\section{Recoil anisotropy of photofragments from a rotating parent}

A linear molecule absorbs one photon of linearly polarised light and, after a delay, separates into two fragments. Let $\hat{\mathbf k}$ be the direction of their final relative velocity, which is the direction of flight of one chosen fragment in the centre-of-mass frame. We derive the distribution of $\hat{\mathbf k}$ in three steps: absorption aligns the transition moments, the alignment is transferred to the recoil direction, and the transfer is averaged over the rotation that takes place during the delay.

\subsection{Premises and conventions}

The laboratory $Z$ axis lies along the polarisation vector $\hat{\boldsymbol\epsilon}$, and $\Theta$ is the angle between $\hat{\mathbf k}$ and $\hat{\boldsymbol\epsilon}$. The unit vector along the molecular axis is $\hat{\mathbf n}$, and the angular momentum of the nuclei is $\mathbf J$. The premises are the following.

\begin{enumerate}
\item[(P1)] Before absorption the ensemble is isotropic: the orientation of a molecule, together with its angular momentum and its transition moment, is distributed uniformly over all rotations. No external field acts after absorption.
\item[(P2)] Absorption is a weak one-photon electric-dipole process. Its probability is proportional to $(\hat{\boldsymbol\epsilon}\cdot\hat{\mathbf d})^2$, where $\hat{\mathbf d}$ is a real unit vector along the transition moment. It occurs at an instant, $t=0$, and changes neither $\hat{\mathbf n}$ nor $\mathbf J$.
\item[(P3)] The excited molecule is a classical linear rotor. The vector $\mathbf J$ is constant and perpendicular to $\hat{\mathbf n}$, and $\hat{\mathbf n}$ turns about it at a constant angular speed $\omega$, the same for all molecules.
\item[(P4)] At $t=0$ the transition moment makes a fixed angle $\chi$ with the axis. Its azimuth $\phi$ about the axis, measured from the plane of rotation, is distributed uniformly.
\item[(P5)] The delay $t$ before break-up has the probability density $\tau^{-1}\exp(-t/\tau)$, independently of the orientation and of $\phi$. All fragments are counted, whatever their delay.
\item[(P6)] The fragments leave along the axis as it lies at break-up, $\hat{\mathbf k}=\hat{\mathbf n}(t)$. Their tangential velocity is thus set to zero in comparison with their radial velocity.
\end{enumerate}

We use the renormalised spherical harmonics $C_{KQ}=\sqrt{4\pi/(2{K}+1)}\,Y_{KQ}$ with Condon--Shortley phases. The component $C_{K0}$ is the Legendre polynomial $P_K$ of the cosine of the polar angle, and $P_2(z)=(3z^2-1)/2$. The harmonics obey the orthogonality relation and the addition theorem
\begin{equation}
\int C_{KQ}^{*}\,C_{K'Q'}\,d\Omega=\frac{4\pi}{2{K}+1}\,\delta_{KK'}\delta_{QQ'},
\qquad
P_K(\hat{\mathbf u}\cdot\hat{\mathbf u}')=\sum_Q C_{KQ}^{*}(\hat{\mathbf u})\,C_{KQ}(\hat{\mathbf u}').
\label{eq:orth}
\end{equation}
For an active rotation $\mathcal R$, whose operator has the matrix elements $D^K_{QQ'}(\mathcal R)$ between the states $\langle KQ|$ and $|KQ'\rangle$, they transform as
\begin{equation}
C_{KQ}(\mathcal R\hat{\mathbf u})=\sum_{Q'}D^{K*}_{QQ'}(\mathcal R)\,C_{KQ'}(\hat{\mathbf u}).
\label{eq:rot}
\end{equation}
Since $C_{KQ'}(\hat{\mathbf Z})=\delta_{Q'0}$, a special case is $C_{KQ}(\mathcal R\hat{\mathbf Z})=D^{K*}_{Q0}(\mathcal R)$.

The classical state multipoles of a unit vector $\hat{\mathbf u}$ with normalised distribution $W(\hat{\mathbf u})$ are defined as the ensemble averages of the harmonics. By completeness and orthogonality they determine the distribution:
\begin{equation}
A_{KQ}[\hat{\mathbf u}]=\langle C_{KQ}(\hat{\mathbf u})\rangle,
\qquad
W(\hat{\mathbf u})=\sum_{K,Q}\frac{2{K}+1}{4\pi}\,A_{KQ}[\hat{\mathbf u}]\,C_{KQ}^{*}(\hat{\mathbf u}).
\label{eq:mult}
\end{equation}
From here on, angular brackets denote averages over the molecules that have absorbed a photon, and $\hat{\mathbf d}$ denotes the direction of the transition moment at $t=0$.

\subsection{Alignment produced by absorption}

By (P1), $\hat{\mathbf d}$ is uniformly distributed over the sphere before absorption. By (P2), the excited ensemble carries the weight $(\hat{\boldsymbol\epsilon}\cdot\hat{\mathbf d})^2$, whose integral over the sphere is $4\pi/3$. With the identity $3z^2=1+2P_2(z)$, the normalised distribution is
\begin{equation}
W(\hat{\mathbf d})=\frac{3}{4\pi}(\hat{\boldsymbol\epsilon}\cdot\hat{\mathbf d})^2
=\frac{1}{4\pi}\left[1+2P_2(\hat{\boldsymbol\epsilon}\cdot\hat{\mathbf d})\right].
\label{eq:Wd}
\end{equation}
Comparison with Eq.~\eqref{eq:mult} gives
\begin{equation}
A_{00}[\hat{\mathbf d}]=1,\qquad A_{20}[\hat{\mathbf d}]=\frac25,
\label{eq:Ad}
\end{equation}
and all other multipoles vanish. Absorption therefore prepares a population, of rank zero, and an alignment, of rank two, with cylindrical symmetry about $\hat{\boldsymbol\epsilon}$.

Equation~\eqref{eq:Wd} holds separately for each value of the internal variables $\phi$ and $t$, because the orientation is uniform for each of them. The orientational mean of the weight is $1/3$ for each value, so absorption leaves their distribution unchanged. In the excited ensemble the internal variables are consequently independent of the laboratory direction of $\hat{\mathbf d}$.

\subsection{Transfer of the alignment to the recoil direction}

Consider the molecules with given $\phi$ and $t$. For them, $\hat{\mathbf k}$ has fixed components in the molecular frame of the instant of absorption, and so it makes a fixed angle $\gamma$ with the transition moment:
\begin{equation}
\cos\gamma=\hat{\mathbf d}\cdot\hat{\mathbf k}.
\end{equation}
The orientation of this frame is specified by the direction $\hat{\mathbf d}$ and by an angle of rotation $\psi$ about $\hat{\mathbf d}$. In these variables the uniform measure on rotations is $d\Omega_{d}\,d\psi/8\pi^2$. The absorption weight does not contain $\psi$, so $\psi$ remains uniform after absorption. At given $\hat{\mathbf d}$, the recoil direction is therefore spread uniformly over a cone of half-angle $\gamma$ about $\hat{\mathbf d}$.

To average a harmonic over this cone, choose a rotation $\mathcal R$ that carries $\hat{\mathbf Z}$ into $\hat{\mathbf d}$. Then $\hat{\mathbf k}=\mathcal R\hat{\mathbf u}$, where $\hat{\mathbf u}$ has polar angle $\gamma$ and azimuth $\psi$. In Eq.~\eqref{eq:rot} the term $Q'$ varies as $\exp(iQ'\psi)$, and the terms with $Q'\neq0$ average to zero. The remaining term is $D^{K*}_{Q0}(\mathcal R)P_K(\cos\gamma)$, whence
\begin{equation}
\frac{1}{2\pi}\int_0^{2\pi}C_{KQ}(\hat{\mathbf k})\,d\psi=P_K(\cos\gamma)\,C_{KQ}(\hat{\mathbf d}).
\label{eq:cone}
\end{equation}
Now average over $\hat{\mathbf d}$ and over the internal variables. The angle $\gamma$ is a function of the internal variables, which are independent of $\hat{\mathbf d}$, so the average factorises:
\begin{equation}
A_{KQ}[\hat{\mathbf k}]=\langle P_K(\cos\gamma)\rangle\,A_{KQ}[\hat{\mathbf d}].
\label{eq:transfer}
\end{equation}
Each multipole is multiplied by a number that depends on its rank, and different ranks and components do not mix. By Eq.~\eqref{eq:Ad}, the recoil distribution then consists of the terms $K=0$ and $K=2$ with $Q=0$. Inserting them in Eq.~\eqref{eq:mult} gives
\begin{equation}
W(\hat{\mathbf k})=\frac{1}{4\pi}\left[1+\beta P_2(\cos\Theta)\right],
\qquad
\beta=5A_{20}[\hat{\mathbf k}]=2\langle P_2(\cos\gamma)\rangle .
\label{eq:beta}
\end{equation}
This defines the anisotropy parameter $\beta$. Because $P_2(\cos\gamma)$ lies between $-1/2$ and $1$, it satisfies $-1\le\beta\le2$. The ratio of the fluxes per unit solid angle along and across the polarisation vector is
\begin{equation}
\frac{W(\Theta=0)}{W(\Theta=\pi/2)}=\frac{1+\beta}{1-\beta/2}.
\label{eq:ratio}
\end{equation}

If the axis does not turn before break-up, (P6) gives $\hat{\mathbf k}=\hat{\mathbf n}(0)$, and $\gamma=\chi$ for every molecule. This is the limit of prompt axial recoil:
\begin{equation}
\beta_{\rm ax}=2P_2(\cos\chi).
\label{eq:axial}
\end{equation}
A parallel transition, $\chi=0$, has $\beta_{\rm ax}=2$ and $W=(3/4\pi)\cos^2\Theta$. A perpendicular transition, $\chi=\pi/2$, has $\beta_{\rm ax}=-1$ and $W=(3/8\pi)\sin^2\Theta$.

\subsection{Rotation during the delay}

For each molecule introduce the right-handed triad $\hat{\mathbf e}_3=\hat{\mathbf n}(0)$, $\hat{\mathbf e}_2=\mathbf J/J$, $\hat{\mathbf e}_1=\hat{\mathbf e}_2\times\hat{\mathbf e}_3$, which stays fixed in space after absorption. The axis moves in the plane of $\hat{\mathbf e}_3$ and $\hat{\mathbf e}_1$. If the recoil direction has turned through an angle $\theta$ from the initial axis, then
\begin{equation}
\hat{\mathbf k}=\sin\theta\,\hat{\mathbf e}_1+\cos\theta\,\hat{\mathbf e}_3,
\qquad
\hat{\mathbf d}=\sin\chi\,(\cos\phi\,\hat{\mathbf e}_1+\sin\phi\,\hat{\mathbf e}_2)+\cos\chi\,\hat{\mathbf e}_3 .
\label{eq:vectors}
\end{equation}
Their scalar product is
\begin{equation}
\cos\gamma=\cos\chi\cos\theta+\sin\chi\sin\theta\cos\phi .
\label{eq:cosg}
\end{equation}
On squaring and averaging over $\phi$ according to (P4), the cross term vanishes and $\cos^2\phi$ is replaced by $1/2$. With a bar for this average,
\begin{equation}
\begin{aligned}
\overline{P_2(\cos\gamma)}
&=\frac32\left[\cos^2\chi\cos^2\theta+\frac12(1-\cos^2\chi)(1-\cos^2\theta)\right]-\frac12\\
&=\frac14\,(3\cos^2\chi-1)(3\cos^2\theta-1)=P_2(\cos\chi)\,P_2(\cos\theta).
\end{aligned}
\end{equation}
The anisotropy thus separates into a factor fixed by the transition and a factor fixed by the motion:
\begin{equation}
\beta=2P_2(\cos\chi)\,G,\qquad G=\langle P_2(\cos\theta)\rangle .
\label{eq:G}
\end{equation}
Neither the constancy of $\omega$ nor the form of the decay law has entered this step. Equation~\eqref{eq:G} holds under (P1), (P2) and (P4) for any motion in the plane perpendicular to $\mathbf J$, provided that $\theta$ is distributed independently of $\phi$ and of the orientation.

To resolve $G$ into tensor components, take $\mathbf J$ as the quantisation axis. Both $\hat{\mathbf n}(0)$ and $\hat{\mathbf k}$ then have polar angle $\pi/2$, and their azimuths differ by $\theta$. The addition theorem in Eq.~\eqref{eq:orth} becomes
\begin{equation}
P_2(\cos\theta)=\sum_{Q=-2}^{2}\left|C_{2Q}(\pi/2,0)\right|^2\exp(iQ\theta).
\end{equation}
On the equator $C_{20}=-1/2$, $C_{2,\pm1}=0$ and $|C_{2,\pm2}|^2=3/8$. Hence $P_2(\cos\theta)=\tfrac14+\tfrac34\cos2\theta$, and
\begin{equation}
G=\frac14+\frac34\,\mathrm{Re}\,\langle\exp(2i\theta)\rangle .
\label{eq:Gfourier}
\end{equation}
The component $Q=0$, with weight $1/4$, is invariant under rotation about $\mathbf J$. The components $Q=\pm2$, with combined weight $3/4$, acquire the phases $\pm2\theta$, and a spread of $\theta$ reduces their contribution.

\subsection{Exponential decay of the parent}

By (P3) and (P6), $\theta=\omega t$. With (P5) and the abbreviation $x=\omega\tau$, the mean phase factor of the component $Q$ is
\begin{equation}
\langle\exp(iQ\theta)\rangle=\frac1\tau\int_0^\infty\exp\!\left(-\frac t\tau+iQ\omega t\right)dt=\frac{1}{1-iQx}.
\label{eq:phase}
\end{equation}
For $Q=2$ its real part is $1/(1+4x^2)$. Equation~\eqref{eq:Gfourier} then gives
\begin{equation}
G=\frac14+\frac{3}{4(1+4x^2)}=\frac{1+x^2}{1+4x^2},
\label{eq:Gx}
\end{equation}
and, under (P1)--(P6), the anisotropy parameter is
\begin{equation}
\boxed{\;\beta=2P_2(\cos\chi)\,\frac{1+\omega^2\tau^2}{1+4\omega^2\tau^2}\;}
\label{eq:result}
\end{equation}

The derivative $dG/dx=-6x/(1+4x^2)^2$ is negative for $x>0$, so $G$ falls monotonically. For small $x$ it behaves as $1-3x^2+O(x^4)$, which recovers Eq.~\eqref{eq:axial}. At $x=1/2$ it equals $5/8$, halfway between its limits. For $x\to\infty$ it tends to $1/4$, so that a long-lived parent has $\beta=1/2$ for a parallel transition and $\beta=-1/4$ for a perpendicular one. Since $G$ is positive, the rotation preserves the sign of $\beta$. When $\beta_{\rm ax}\neq0$, the ratio $G=\beta/\beta_{\rm ax}$ determines the product of angular speed and lifetime, by solution of Eq.~\eqref{eq:Gx}:
\begin{equation}
\omega^2\tau^2=\frac{1-G}{4G-1},\qquad \frac14<G\le1 .
\label{eq:invert}
\end{equation}

The limit $1/4$ can be traced to the alignment of the conserved vector $\mathbf J$. By Eq.~\eqref{eq:vectors}, the cosine of the angle between $\hat{\mathbf d}$ and $\mathbf J$ is $\sin\chi\sin\phi$, and the average of its Legendre polynomial $P_2$ over $\phi$ is $\tfrac34\sin^2\chi-\tfrac12=-\tfrac12P_2(\cos\chi)$. The argument that led to Eq.~\eqref{eq:transfer} applies to $\mathbf J/J$ in place of $\hat{\mathbf k}$ and gives
\begin{equation}
A_{20}[\mathbf J/J]=-\frac15\,P_2(\cos\chi).
\end{equation}
As $x\to\infty$, the averages in Eq.~\eqref{eq:phase} vanish for every integer $Q\neq0$, so $\theta$ becomes uniform modulo $2\pi$. The recoil direction then covers a cone of half-angle $\pi/2$ about $\mathbf J$, and Eq.~\eqref{eq:cone} supplies a second factor $P_2(0)=-1/2$. The result is $\beta=5A_{20}[\hat{\mathbf k}]=\tfrac12P_2(\cos\chi)$. The reduction to one quarter is therefore $[P_2(0)]^2$: one factor passes the alignment from the initial axis to $\mathbf J$, and the other passes it from $\mathbf J$ to the recoil direction.

For a perpendicular transition, the part played by (P4) follows from Eq.~\eqref{eq:cosg}. A moment along $\mathbf J$ has $\phi=\pi/2$ and $\cos\gamma=0$ at all times. A moment in the plane of rotation has $\phi=0$ and $\cos\gamma=\sin\omega t$, for which $2P_2(\cos\gamma)=\tfrac12-\tfrac32\cos2\omega t$. Equations~\eqref{eq:beta} and \eqref{eq:phase} give, for these two fixed azimuths,
\begin{equation}
\beta_{\phi=\pi/2}=-1,\qquad \beta_{\phi=0}=\frac12-\frac{3}{2(1+4x^2)} .
\end{equation}
Their mean is $-G$, which is Eq.~\eqref{eq:result} at $\chi=\pi/2$. For a perpendicular transition that equation thus rests on the equal weight of the two directions.

\subsection{Lifetime and angular speed at an ionic--covalent crossing}

We now obtain $\tau$ and $\omega$ for a model diatomic molecule that vibrates classically before it escapes through a curve crossing. Premises (P1), (P2) and (P4) are kept, and the motion specified here replaces (P3), (P5) and (P6). The reduced mass is $m$ and the internuclear distance is $R$. The covalent potential is flat, with a hard wall at $R_0$, and the ionic potential is that of two opposite elementary charges:
\begin{equation}
V_{\rm c}=0\quad(R>R_0),\qquad V_{\rm i}=U-\frac{\kappa}{R},\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0}.
\end{equation}
Here $U>0$ is the energy of the separated ions above that of the separated atoms. The curves cross at $R_{\rm x}=\kappa/U$, which is taken to exceed $R_0$. The upper of the two curves is covalent inside $R_{\rm x}$ and ionic outside, and it forms a well.

Absorption starts the molecule at $R_0$ on the covalent curve, moving outward with energy $E$, where $0<E<U$. The model adopts the following rule at the crossing. On each outward passage the molecule stays on the covalent curve and dissociates with probability $p$, independently of earlier passages. Otherwise, and on every inward passage, it follows the upper curve. The centrifugal energy is omitted from the radial motion, so that the angles swept according to $\dot\theta=J/mR^2$ are obtained to first order in $J$.

On the covalent branch the radial speed is $v=\sqrt{2E/m}$. On the ionic branch, conservation of energy gives
\begin{equation}
|\dot R|=\sqrt{\frac{2\kappa}{m}\left(\frac1R-\frac1{R_1}\right)},\qquad R_1=\frac{\kappa}{U-E},
\end{equation}
where $R_1$ is the outer turning point. The substitution $R=R_1\cos^2\eta$ turns $|dR/\dot R|$ into $\sqrt{2mR_1^3/\kappa}\,\cos^2\eta\,d\eta$. At the crossing $\cos^2\eta_{\rm x}=R_{\rm x}/R_1$, that is, $\sin^2\eta_{\rm x}=E/U$. Each branch is traversed twice in a vibration, so the period is
\begin{equation}
T=\frac{2(R_{\rm x}-R_0)}{v}+\sqrt{\frac{2mR_1^3}{\kappa}}\,\left(\eta_{\rm x}+\sin\eta_{\rm x}\cos\eta_{\rm x}\right).
\label{eq:period}
\end{equation}

The angle swept in one period is $\Delta=2\int_{R_0}^{R_1}J\,dR/(mR^2|\dot R|)$. On the covalent branch the integral is $(1/R_0-1/R_{\rm x})/v$. On the ionic branch put $y=1/R-1/R_1$, which runs from zero to $E/\kappa$; the integral becomes $\int_0^{E/\kappa}dy/\sqrt{2\kappa y/m}=mv/\kappa$. Therefore
\begin{equation}
\Delta=2\left[\frac{J}{mv}\left(\frac1{R_0}-\frac1{R_{\rm x}}\right)+\frac{Jv}{\kappa}\right].
\label{eq:Delta}
\end{equation}
The final flight from the wall to infinity along the covalent curve adds the angle
\begin{equation}
\theta_0=\int_{R_0}^\infty\frac{J\,dR}{mvR^2}=\frac{J}{mvR_0}.
\label{eq:theta0}
\end{equation}
The tangential speed $J/mR$ vanishes as $R\to\infty$, so the limiting direction of the axis is the recoil direction $\hat{\mathbf k}$. The ratio of the omitted centrifugal energy to $E$ is $(J/mvR)^2$, which is at most $\theta_0^2$.

A molecule completes $n$ periods and then escapes with probability $p(1-p)^n$, for $n=0,1,2,\dots$, and its total angle is $\theta=\theta_0+n\Delta$. The mean phase factor is a geometric series:
\begin{equation}
\langle\exp(2i\theta)\rangle=\sum_{n=0}^\infty p(1-p)^n\exp[2i(\theta_0+n\Delta)]
=\frac{p\exp(2i\theta_0)}{1-(1-p)\exp(2i\Delta)}.
\label{eq:geom}
\end{equation}
Multiplying numerator and denominator by the conjugate of the denominator and using Eq.~\eqref{eq:Gfourier}, we obtain the reduction factor for stepwise decay,
\begin{equation}
G_{\rm step}=\frac14+\frac{3p}{4}\,
\frac{\cos2\theta_0-(1-p)\cos(2\theta_0-2\Delta)}{1-2(1-p)\cos2\Delta+(1-p)^2}.
\label{eq:Gstep}
\end{equation}

The lifetime of the equivalent rotor is defined by equating $\exp(-nT/\tau)$ to the probability $(1-p)^n$ of surviving $n$ periods, and its angular speed is defined as the mean over one period:
\begin{equation}
\tau=-\frac{T}{\ln(1-p)},\qquad \omega=\frac{\Delta}{T}.
\label{eq:equiv}
\end{equation}
With $s=T/\tau$ we have $1-p=\exp(-s)$, $\Delta=xs$ and $\theta_0=cxs$, where $c=\theta_0/\Delta$ depends on neither $J$ nor $p$. Letting $s\to0$ at fixed $x$ in Eq.~\eqref{eq:geom} gives
\begin{equation}
\lim_{s\to0}\frac{[1-\exp(-s)]\exp(2icxs)}{1-\exp[-s(1-2ix)]}=\frac{1}{1-2ix},
\end{equation}
which is Eq.~\eqref{eq:phase} for $Q=2$. The vibrating molecule thus obeys Eq.~\eqref{eq:result} in the limit in which both the escape probability and the angle swept per period tend to zero at fixed $\omega\tau$.

\subsection{Numerical illustration: a model of NaI predissociation}

Take the atomic masses 22.99~amu for sodium and 126.90~amu for iodine, which give $m=19.46$~amu. The other parameters are assumed: an asymptotic separation $U=2.0$~eV, a wall at $R_0=2.7$~\AA, an energy $E=0.7$~eV, an escape probability $p=0.1$, and a parallel transition, $\chi=0$, for which $\beta_{\rm ax}=2$. The results below are those of this model.

The curves cross at $R_{\rm x}=7.20$~\AA, the outer turning point is $R_1=11.1$~\AA, and the speed on the covalent branch is $v=2.63$~km/s. Equation~\eqref{eq:period} gives $T=1.03$~ps, and Eq.~\eqref{eq:equiv} gives $\tau=9.74$~ps. For three values of the angular momentum, the table lists the angles from Eqs.~\eqref{eq:theta0} and \eqref{eq:Delta}, the equivalent angular speed, the anisotropy $\beta$ from Eq.~\eqref{eq:result}, and $\beta_{\rm step}=\beta_{\rm ax}G_{\rm step}$ from Eq.~\eqref{eq:Gstep}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$J/\hbar$ & $\theta_0$ (rad) & $\Delta$ (rad) & $\omega$ (rad/ps) & $\omega\tau$ & $\beta$ & $\beta_{\rm step}$\\
\hline
10 & 0.0459 & 0.0814 & 0.0793 & 0.773 & 0.943 & 0.935\\
20 & 0.0917 & 0.163 & 0.159 & 1.55 & 0.642 & 0.632\\
40 & 0.183 & 0.326 & 0.317 & 3.09 & 0.538 & 0.528\\
\hline
\end{tabular}
\end{center}

In these three cases the omitted centrifugal energy is at most 3.4\% of $E$, and the largest difference between $\beta$ and $\beta_{\rm step}$ is 0.011. All three values of $\beta$ lie below half the prompt value, and with increasing $J$ they fall towards the long-life limit $\beta_{\rm ax}/4=0.500$.

For $J=20\,\hbar$, Eq.~\eqref{eq:invert} applied to $G_{\rm step}$ returns a lifetime of 10.1~ps, to be compared with $\tau=9.74$~ps. At this angular momentum the rotor formula gives $G=0.321$. Prompt axial recoil would send no flux perpendicular to the polarisation vector; with the rotation of the parent included, Eq.~\eqref{eq:ratio} gives a ratio of 2.42 between the fluxes along and across it.

The anisotropy falls from its prompt value $\beta_{\rm ax}=2$ towards $\beta_{\rm ax}/4$ as the angular momentum grows, and for $p=0.1$ the rotor formula, Eq.~\eqref{eq:result}, almost coincides with the stepwise result from Eq.~\eqref{eq:Gstep}. The figure also shows both results for $p=0.5$, with the same $U$, $R_0$, $E$ and $\chi$. This shorter-lived parent keeps more of its anisotropy at a given $J$, and the rotor formula lies further above $\beta_{\rm step}$ at the larger values of $J$.

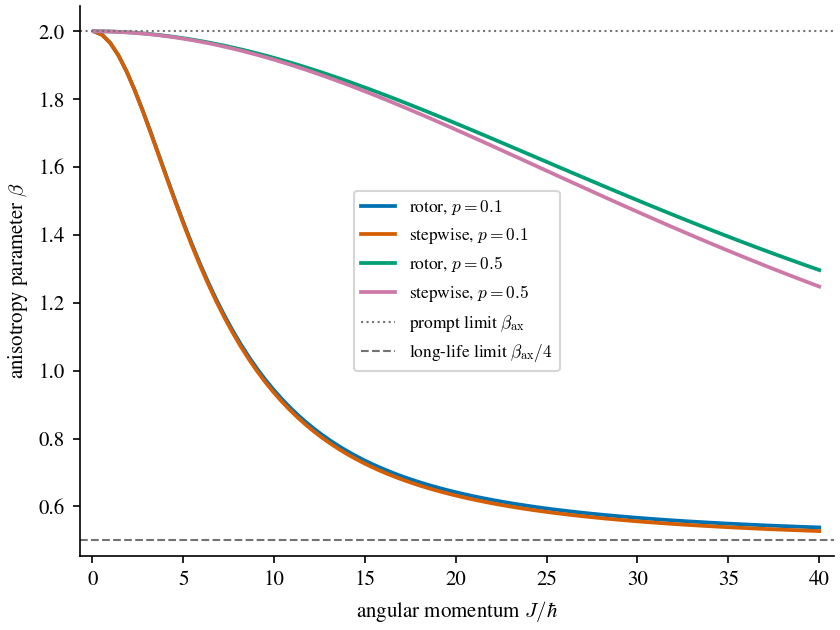

